Stress-limited grain growth in a thin film

Result

A film on a rigid substrate consists of square columnar grains of side d. Its grain boundaries have energy g and excess volume v per unit area, and its biaxial modulus is M. If the film starts free of stress with grain size d₀, then elastic growth stops at

1/d* = 1/d₀ − g/(M v²), provided d₀ < M v²/g.

The tensile stress at the stop is g/v. If d₀ ≥ M v²/g, no finite grain size stops the growth.

Premises and conventions

1. The grains form a square grid, and every boundary runs through the whole film thickness t, perpendicular to the film plane. Growth is described by one common size d, which increases from d₀.
2. The excess volume v is the extra volume per boundary area compared with perfect crystal. It has the dimension of a length and acts as an extra width v > 0 normal to the boundary.
3. The substrate neither stretches nor bends, and the film stays bonded to it. The top surface is free. No atoms move between the surface and the boundaries.
4. The response is linear elastic, without plastic flow or creep. Strains are kept to first order, with v ≪ d₀. Tensile stress and strain are positive.
5. g, v and M are constants. Surface and interface energies do not change with d. Growth proceeds as long as it lowers the sum of boundary energy and elastic energy; there is no other driving force or drag.

Step 1: boundary area per volume

A grain has four side faces of area d t, each shared with one neighbour. It therefore owns 2 d t of boundary in a volume d² t. The boundary area per volume is

a = 2 d t/(d² t) = 2/d.

The boundary energy per volume is 2g/d.

Step 2: strain caused by growth

Take a line of length L in the film plane, parallel to one side of the grid. It crosses L/d₀ boundaries before growth and L/d afterwards. Each lost boundary removes a width v. If the film were detached, the line would shorten by

ΔL = v L (1/d₀ − 1/d).

The substrate holds the length at L, so the film must be stretched elastically by the same amount. To first order the strain is

ε = v x, with x = 1/d₀ − 1/d.

The other grid direction gives the same strain, so the film is under equal biaxial tension. As a check, the area shrinkage 2ε = 2v(1/d₀ − 1/d) equals v times the lost boundary area per volume.

Step 3: stress and elastic energy

The biaxial modulus M is defined by σ = M ε for equal in-plane strains and zero stress normal to the film. Hence

σ = M v (1/d₀ − 1/d).

While the strain s rises from 0 to ε, the stress M s does work in two in-plane directions. The normal stress is zero and does no work. The elastic energy per volume is

∫₀^ε 2 M s ds = M ε².

Step 4: total energy and its slope

The energy per volume is

U(d) = 2g/d + M v² (1/d₀ − 1/d)².

Since the derivative of 1/d₀ − 1/d with respect to d is 1/d²,

dU/dd = −(2/d²) f(d), with f(d) = g − M v² (1/d₀ − 1/d) = g − v σ.

The quantity f is the energy released per unit of boundary area removed: the boundary gives up g, and v σ of this goes into stretching the film. Growth lowers U while f > 0.

Step 5: stopped or unstopped

At d = d₀ the stress is zero and f = g > 0, so growth begins. As d increases, f falls steadily towards the limit

f(∞) = g − M v²/d₀.

Define the critical initial size d_c = M v²/g. There are two cases.

Case A, d₀ < d_c. The limit f(∞) is negative, so f passes through zero once, at a finite size d*. Setting f(d*) = 0 gives

1/d* = 1/d₀ − g/(M v²) = 1/d₀ − 1/d_c.

U falls before d* and rises after it, so d* is the minimum of U. The condition f = 0 also reads v σ = g, hence

σ* = g/v.

The strain at the stop is g/(M v), which must be small compared with 1 for linear elasticity to apply there.

Case B, d₀ ≥ d_c. The limit f(∞) is positive or zero, and f is larger than this limit at every finite d. So f > 0 throughout, and growth is never stopped by the stress it creates. The stress still rises, towards the bound

σ(∞) = M v/d₀ ≤ g/v.

The plot below shows f/g against d/d₀ for a film that starts free of stress, with d₀/d_c held fixed along each curve. The two curves with d₀ < d_c cross zero, at d = 2d₀ for d₀ = d_c/2 and at d = 5d₀ for d₀ = 4d_c/5, and there growth stops. The curve for d₀ = d_c approaches zero without reaching it, while the one for d₀ = 2d_c stays above 1/2.

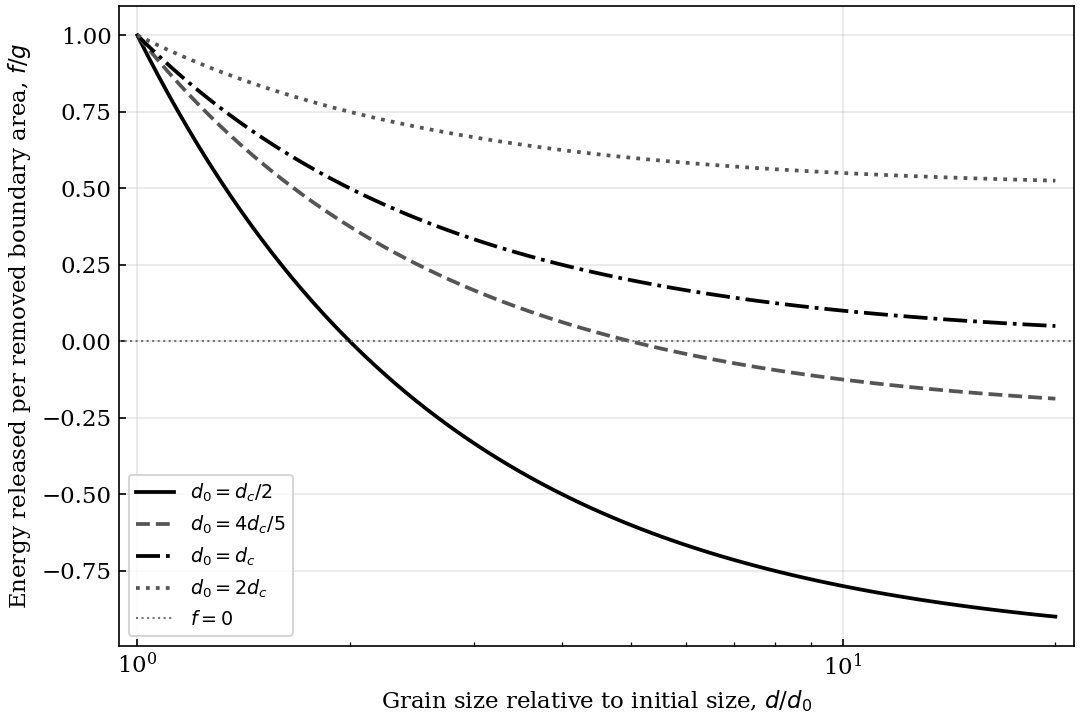

Step 6: a film that already carries stress

Let the film start with an equal biaxial stress σ₀. The total stress is then σ = σ₀ + M v x, and the elastic energy per volume is σ²/M. With 2g/d = 2g(1/d₀ − x), the derivative of the total energy with respect to x is

dU/dx = −2g + 2v(σ₀ + M v x) = −2(g − v σ).

The total stress at a stop is therefore g/v, and the stress added by growth is g/v − σ₀. The added stress equals g/v when the film starts free of stress.

Step 7: biaxial modulus of a (111) film of a cubic metal

The illustration needs M for columns whose [111] axis is normal to the film. Let n = (1, 1, 1)/√3 be this normal in the cube axes. Let the in-plane strain be ε and the normal strain ε_n. The strain tensor is

E = ε 1 + (ε_n − ε) n nᵀ.

With q = (ε_n − ε)/3, its diagonal entries are ε + q and its off-diagonal tensor entries are q. Write K = C11 + 2C12. Hooke's law for a cubic crystal gives the stress entries

diagonal: P = K(ε + q)
off-diagonal: Q = 2 C44 q.

The stress on the plane normal to n is P + 2Q, directed along n. It must vanish at the free surface:

K(ε + q) + 4 C44 q = 0, so q = −K ε/(K + 4 C44).

For any in-plane vector p the components sum to zero, and the stress tensor multiplies p by P − Q. The in-plane stress is thus the same in all directions. Using P = −2Q,

σ = P − Q = −3Q = −6 C44 q,

M = 6 C44 (C11 + 2C12)/(C11 + 2C12 + 4 C44).

This value does not depend on how a column is rotated about its [111] axis. Columns with different in-plane orientations therefore carry the same stress at the same strain.

Numerical illustration: gold with an initial grain size of 20 nm

Consider a model gold film that starts free of stress, with all columns assumed to have [111] normal to the film. The room-temperature elastic constants are compiled values listed by D. N. Blaschke: C11 = 192.44 GPa, C12 = 162.98 GPa and C44 = 42 GPa. Step 7 gives

M = 190 GPa.

The boundary energy is assumed to be g = 0.4 J/m² and the excess volume per area v = 0.05 nm. The critical initial size is

d_c = M v²/g = 1.19 nm.

The initial size d₀ = 20 nm is larger than d_c, so this is Case B: the growth is not stopped.

Let the grains grow to d = 100 nm. The results at this size are:

- Strain: ε = v(1/d₀ − 1/d) = 0.200 percent.
- Tensile stress: σ = M ε = 381 MPa.
- Energy still released per removed boundary area: f = g − v σ = 0.381 J/m², which is positive.

For unlimited further growth the stress approaches M v/d₀ = 476 MPa. A stop would require g/v = 8 GPa, which is above this bound. With the assumed g and v, the model film therefore gains tensile stress as its grains grow, but that stress cannot halt the growth.